# Bit flips in a column ripple counter: a wrong count and its repair

A binary ripple counter that counts from zero to $n$ flips $2n-w(n)$ bits, where $w(n)$ is the number of ones in the binary form of $n$. **The first calculation on this page is wrong.** It applies this formula to the output code of a column with digital double sampling and so leaves out the counts of the reset phase. For a dark scene with mean code 50 in a 12-bit sensor, with an assumed reset count of 256, it makes the counting energy of the model column too small by a factor of 11.3.

## 1. Model and conventions

**Conversion.** Each column has a comparator and an up/down counter. The comparator sets the pixel level against a ramp that moves by one code step per clock period. The counter takes one step per clock period, from the start of the ramp until the comparator trips. Digital double sampling runs this single-slope conversion twice for each pixel:

1. In the *reset phase* the comparator trips after $r$ periods, and the counter counts down.
2. In the *signal phase* the ramp starts afresh, the comparator trips after $r+n$ periods, and the counter counts up from where it stopped.

Starting from zero, the counter ends at $-r+(r+n)=n$, the output code. The *reset count* $r$ is the distance from the start of the ramp to the reset level, including the offset of the column. An offset common to both phases changes $r$ and leaves $n$ unchanged, so it adds no fixed pattern to the image.

**Register.** For a bit depth $N$ we take integers with $1\le r\le 2^N$ and $0\le n\le 2^N-1$. The register has $M=N+1$ bits and holds its value in two's complement, which covers every value from $-r$ to $n$. Bit $k$ of the value $x$, for either sign of $x$, is

$$b_k(x)=\lfloor x/2^k\rfloor \bmod 2,\qquad k=0,\dots,M-1 .$$

Here $\lfloor\cdot\rfloor$ rounds down, and $\lceil\cdot\rceil$ will round up. The clock drives bit 0, and each higher stage is driven by the stage below it. We assume that a stage toggles at most once per step and that the change of counting direction flips no stored bit. After readout the register is cleared, which flips the bits that are one and no others.

**What is counted.** A *flip*, or toggle, is one change of one stored bit in either direction. We write $B$ for the number of flips during the counting for one pixel. The number in a full cycle, including the clearing, is

$$Q=B+w(n).$$

**Energy.** Each stage is modelled as one node of capacitance $C$ that swings between 0 and the supply voltage $V$. A rising flip takes the charge $CV$ from the supply and hence the energy $CV^2$. A falling flip takes none. A full cycle begins and ends with all bits at zero, so half of its flips are rising ones, and the energy drawn per pixel is

$$E=\tfrac12\,Q\,CV^2. \tag{1}$$

This is what "counting energy" means below. The clock line, the direction logic, the comparator, the ramp generator and leakage are outside the model. With $f$ conversions per second in the whole sensor, the counting power is $P=f\bar E$, where the bar is the mean over pixels.

**Setting.** The bit depth and the mean code are given. The other entries are assumed parameters of a model sensor, and the results that rest on them belong to that model.

| Quantity | Value | Status |
|---|---|---|
| Bit depth $N$ | 12 | given |
| Mean output code $\bar n$ | 50 | given |
| Reset count $r$, equal in all columns | 256 | assumed |
| Capacitance per stage $C$ | 5 fF | assumed |
| Supply voltage $V$ | 1.2 V | assumed |
| Columns and rows | 4000 by 3000 | assumed |
| Frames per second | 30 | assumed |

The register then has 13 bits, the energy $\tfrac12CV^2$ per flip is 3.60 fJ, and $f$ is 3.60 × 10⁸ conversions per second.

## 2. The wrong attempt

> **Wrong: do not use the results of this section.** One of the five lines is false, and the lines after it inherit the fault.

**Line 1.** The register holds 0 before the conversion and $n$ after it.

**Line 2.** The counter has therefore passed through $0,1,\dots,n$, in $n$ steps.

**Line 3.** On this path bit $k$ flips once in every $2^k$ steps, that is, $\lfloor n/2^k\rfloor$ times. Summing over the bits, with the identity proved in section 5, gives

$$B_{\text{wrong}}=2n-w(n).$$

A Gray counter, which flips one bit per step, would make $n$ flips.

**Line 4.** Clearing adds $w(n)$ flips, so $Q_{\text{wrong}}=2n$.

**Line 5.** By equation (1), $E_{\text{wrong}}=nCV^2$, and the power is $P_{\text{wrong}}=f\bar nCV^2$.

The code 50 equals $2^5+2^4+2^1$ and has 3 ones. For a pixel at this code the attempt finds 97 counting flips and 100 flips per cycle. Its **wrong answer** for the dark scene is a mean energy of 0.360 pJ per pixel and a power of 0.130 mW.

## 3. The symptom

Put $n=0$ into line 5. The attempt says that a pixel with no signal costs no counting energy at all. Yet for this pixel the counter is clocked for $r$ periods in the reset phase and for another $r$ periods in the signal phase. A counter that is clocked flips bits, so the energy cannot be zero. The reset count appears nowhere in the attempt, although it fixes how long the counter runs.

You can turn this observation into a test for any code. The number of steps in the two phases together is

$$K=r+(r+n)=2r+n. \tag{2}$$

Every step changes the value by one, changes its parity, and therefore flips bit 0. Any correct count must then satisfy

$$B\ge K. \tag{3}$$

At code 50 the counter takes 562 steps, so bit 0 alone flips 562 times. The attempt allows 97 flips for all 13 bits together. Its total is smaller than one of the terms that make up the total.

Run this test on a dark pixel. Since $B_{\text{wrong}}\le 2n$, and $2n<2r+n$ whenever $n<2r$, the attempt violates (3) for every code below $2r$. A bright pixel can hide the fault: at code 4000 the attempt gives 7994 flips against 4512 steps, and the inequality is met.

## 4. The faulty line

The fault is in **line 2**. Line 1 is true, but it states the end points of the path, and line 2 takes the path to be the shortest one between them. The path of section 1 is

$$0\;\to\;-1\;\to\;\cdots\;\to\;-r\;\to\;\cdots\;\to\;-1\;\to\;0\;\to\;1\;\to\;\cdots\;\to\;n .$$

The value in the register is a signed sum of steps, in which the excursion to $-r$ and back cancels. The number of flips is a sum of positive terms, in which nothing cancels. Double sampling removes $r$ from the output code, but the flips made on the excursion have already drawn their energy.

Omitting the reset phase loses two stretches of the path. One is the $r$ downward steps of the reset phase itself. The other is the first $r$ upward steps of the signal phase, which bring the register back to zero. Restoring the first without the second does not mend the line, because $r$ steps down and $n$ steps up would end at $n-r$.

The mended line 2 reads: *the counter takes $r$ steps from 0 down to $-r$, and then $r+n$ steps from $-r$ up to $n$.*

## 5. The mended derivation

### Flips between two values

In a step between $x-1$ and $x$, the integer $\lfloor x/2^k\rfloor$ differs from $\lfloor (x-1)/2^k\rfloor$ by one if $2^k$ divides $x$, and the two are equal otherwise. Bit $k$ is the parity of this integer, so it flips if and only if $2^k$ divides $x$. The direction of the step plays no part, since the same two words are being compared.

For a run between the values $a\le b$, in either direction, bit $k$ therefore flips once for each multiple of $2^k$ in the range $a<x\le b$. The number of flips of all bits on the run is

$$S(a,b)=\sum_{k=0}^{M-1}\left(\left\lfloor \frac{b}{2^k}\right\rfloor-\left\lfloor \frac{a}{2^k}\right\rfloor\right). \tag{4}$$

### From zero up to $n$

Write $T(n)=S(0,n)$ and expand $n=\sum_j b_j2^j$ in its bits. Dividing by $2^k$ and rounding down discards the bits below $k$, so $\lfloor n/2^k\rfloor=\sum_{j\ge k}b_j2^{j-k}$. Exchange the two sums and add up the geometric series:

$$T(n)=\sum_{j}b_j\sum_{k=0}^{j}2^{j-k}=\sum_j b_j\left(2^{j+1}-1\right)=2n-w(n). \tag{5}$$

This is the identity used in line 3. It holds for a single run upward from zero, which is the last stretch of the true path.

### From zero down to $-r$

Write $D(r)=S(-r,0)$. For an integer $r\ge1$,

$$-\left\lfloor \frac{-r}{2^k}\right\rfloor=\left\lceil \frac{r}{2^k}\right\rceil=1+\left\lfloor \frac{r-1}{2^k}\right\rfloor .$$

Summing over the $M$ bits and using (5) gives

$$D(r)=M+T(r-1)=M+2(r-1)-w(r-1). \tag{6}$$

The term $M$ is the first step, from 0 to $-1$, which turns a word of zeros into a word of ones. The remaining $r-1$ steps run through the bitwise complements of $0,1,\dots,r-1$ and so make $T(r-1)$ flips.

### The whole conversion

The reset phase makes $D(r)$ flips. The signal phase makes $S(-r,n)=D(r)+T(n)$, because it retraces the excursion before it climbs from zero to $n$. The mended count is

$$\boxed{B=2D(r)+T(n)=4r+2n+2M-4-2w(r-1)-w(n).} \tag{7}$$

Clearing adds $w(n)$ flips and cancels the last term. With equation (1),

$$\boxed{Q=2n+2D(r),\qquad E=\left[n+D(r)\right]CV^2.} \tag{8}$$

The energy is linear in $n$. For equal reset counts its mean over a scene therefore follows from the mean code, whatever the distribution of codes within the allowed range:

$$P=f\left[\bar n+D(r)\right]CV^2. \tag{9}$$

The symptom is gone. By (4), bit $k$ flips $2\lceil r/2^k\rceil+\lfloor n/2^k\rfloor$ times during the counting. For $k=0$ this is $2r+n=K$, so (3) is satisfied. A pixel with $n=0$ costs the energy $D(r)CV^2$, which is positive.

### A case to follow by hand

Take $M=4$, $r=3$ and $n=2$. The last column counts the bits that differ from the row above.

| Phase | Value | $b_3$ | $b_2$ | $b_1$ | $b_0$ | Flips |
|---|---|---|---|---|---|---|
| start | 0 | 0 | 0 | 0 | 0 | |
| reset | −1 | 1 | 1 | 1 | 1 | 4 |
| reset | −2 | 1 | 1 | 1 | 0 | 1 |
| reset | −3 | 1 | 1 | 0 | 1 | 2 |
| signal | −2 | 1 | 1 | 1 | 0 | 2 |
| signal | −1 | 1 | 1 | 1 | 1 | 1 |
| signal | 0 | 0 | 0 | 0 | 0 | 4 |
| signal | 1 | 0 | 0 | 0 | 1 | 1 |
| signal | 2 | 0 | 0 | 1 | 0 | 2 |

The column adds up to 17. The formulas give $T(2)=3$ and $D(3)=7$, so equation (7) gives 17 as well. The wrong attempt sees the last two rows and reports 3.

### The Gray counter on the same path

The Gray word has the bits $g_k=b_k\oplus b_{k+1}$ for $k<M-1$ and $g_{M-1}=b_{M-1}$, where $\oplus$ is addition modulo 2. By the divisibility rule, each step flips a block of binary bits $0,\dots,m$ for some $m$. For $k<m$ both inputs of $g_k$ flip, and for $k>m$ neither does, so $g_m$ is the single Gray bit that changes. This includes the step between 0 and $-1$, for which $m=M-1$.

A Gray counter thus makes $n$ flips from zero to $n$, and on the double-sampling path it makes

$$B_{\text{Gray}}=K=2r+n. \tag{10}$$

The Gray count in line 3 is therefore wrong too. At code 50 the ratio of binary to Gray flips is 1.94 in the attempt and 2.005 after the repair. Both ratios are close to 2, so comparing the two counters with each other does not reveal the slip.

## 6. The size of the error

The table is for a pixel at code 50. By (8) and (9), its last three rows also hold for the means over any scene with that mean code.

| Quantity | Wrong attempt | Mended |
|---|---|---|
| Steps, equal to Gray flips | 50 | 562 |
| Binary flips, reset phase | 0 | 515 |
| Binary flips, signal phase | 97 | 612 |
| Counting flips $B$ | 97 | 1127 |
| Flips per cycle $Q$ | 100 | 1130 |
| Energy per pixel in pJ | 0.360 | 4.07 |
| Counting power in mW | 0.130 | 1.46 |

The attempt misses $2D(r)$ flips per pixel, here 1030, and with them 1.33 mW. For $\bar n>0$ the ratio of the powers and the missing share are

$$\frac{P}{P_{\text{wrong}}}=1+\frac{D(r)}{\bar n},\qquad \frac{P-P_{\text{wrong}}}{P}=\frac{D(r)}{\bar n+D(r)}. \tag{11}$$

In the dark scene **the mended power is 11.3 times the wrong one, and the attempt misses 91.2 % of the counting energy.**

**Dependence on the scene.** The missing energy per pixel does not depend on the code, so its share falls as the scene brightens. It is more than half for mean codes below $D(r)$, which is 515 here. At a mean code of 4000 it is 11.4 %.

**Dependence on the reset count.** The next table repeats the dark-scene calculation for further assumed values of $r$.

| $r$ | $D(r)$ | Mean $Q$ | $P/P_{\text{wrong}}$ |
|---|---|---|---|
| 16 | 39 | 178 | 1.78 |
| 64 | 133 | 366 | 3.66 |
| 256 | 515 | 1130 | 11.3 |
| 512 | 1026 | 2152 | 21.5 |

In the sum $D(r)=\sum_k\lceil r/2^k\rceil$ the term $k=0$ equals $r$, and no other term decreases as $r$ grows. Each additional reset count therefore costs at least two flips per cycle. Two columns with different offsets deliver the same code for the same signal, but the one with the larger reset count draws more energy.

As the scene darkens, the mended power levels off at a floor $fD(r)CV^2$ that rises with the reset count, while the wrong power keeps falling in proportion to $\bar n$. The curves show equation (9) for the four reset counts of the table, together with $P_{\text{wrong}}$, on logarithmic axes for $N$ = 12, $C$ = 5 fF, $V$ = 1.2 V and 3.60 × 10⁸ conversions per second. They lie far apart at the marked dark scene, $\bar n$ = 50, and draw together towards full scale, where the missing share is smallest.

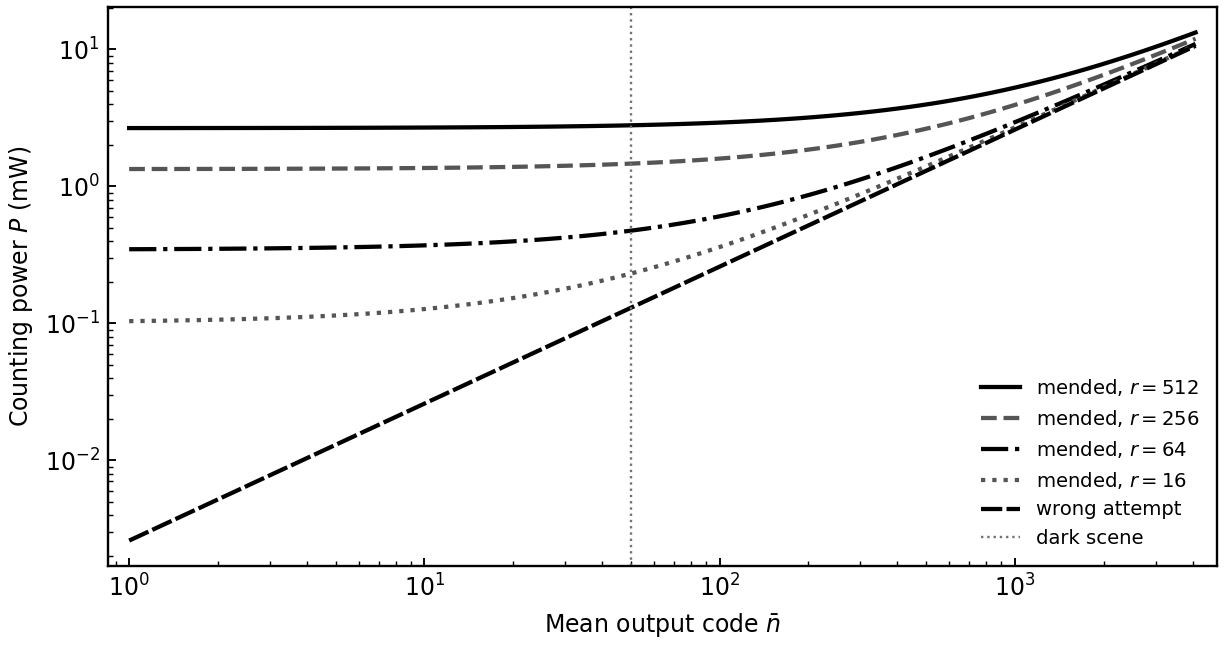

## 7. Growth with bit depth

Hold the signal and the reset level fixed as fractions of full scale, $n=s\,2^N$ and $r=\rho\,2^N$, for depths at which both are integers. With $M=N+1$, equations (6) and (8) become

$$Q=(2s+4\rho)\,2^N+\delta,\qquad \delta=2\left[N-1-w(r-1)\right]. \tag{12}$$

One more bit of depth turns $r$ into $2r$. The number $2r-1=2(r-1)+1$ is the binary word of $r-1$ with a one appended, so $w(2r-1)=w(r-1)+1$. Since $N$ also rises by one, $\delta$ stays the same; in our setting it is 6. Each added bit therefore doubles $Q-\delta$. At fixed $C$ and $V$, the counting energy grows as $2^N$ apart from the constant $\tfrac12\delta\,CV^2$.

| $N$ | $n$ | $r$ | $Q_{\text{wrong}}$ | $Q$ | Ratio |
|---|---|---|---|---|---|
| 12 | 50 | 256 | 100 | 1130 | 11.30 |
| 13 | 100 | 512 | 200 | 2254 | 11.27 |
| 14 | 200 | 1024 | 400 | 4502 | 11.26 |

The wrong count $2s\,2^N$ also doubles with each bit, so a check of the scaling does not reveal the slip either. The error lies in the prefactor, where $2s$ stands in place of $2s+4\rho$. For $s>0$ the ratio of the two counts tends to $1+2\rho/s$ as $N$ grows, which is 11.24 for this dark scene.

## 8. Range of validity

Equation (5) holds for any binary counter that starts at zero, is wide enough to hold $n$, and toggles each stage at most once per step. Equations (6) to (8) add the premises of section 1: a two's-complement register that counts down and then up, no flips at the change of direction, $1\le r\le2^N$ and $0\le n\le2^N-1$. The energies require the same $C$ and $V$ for all stages and a register cleared after every pixel. Equations (9) and (11) take one reset count for all pixels; if the reset counts differ, averaging (8) replaces $D(r)$ in them by its mean over the pixels.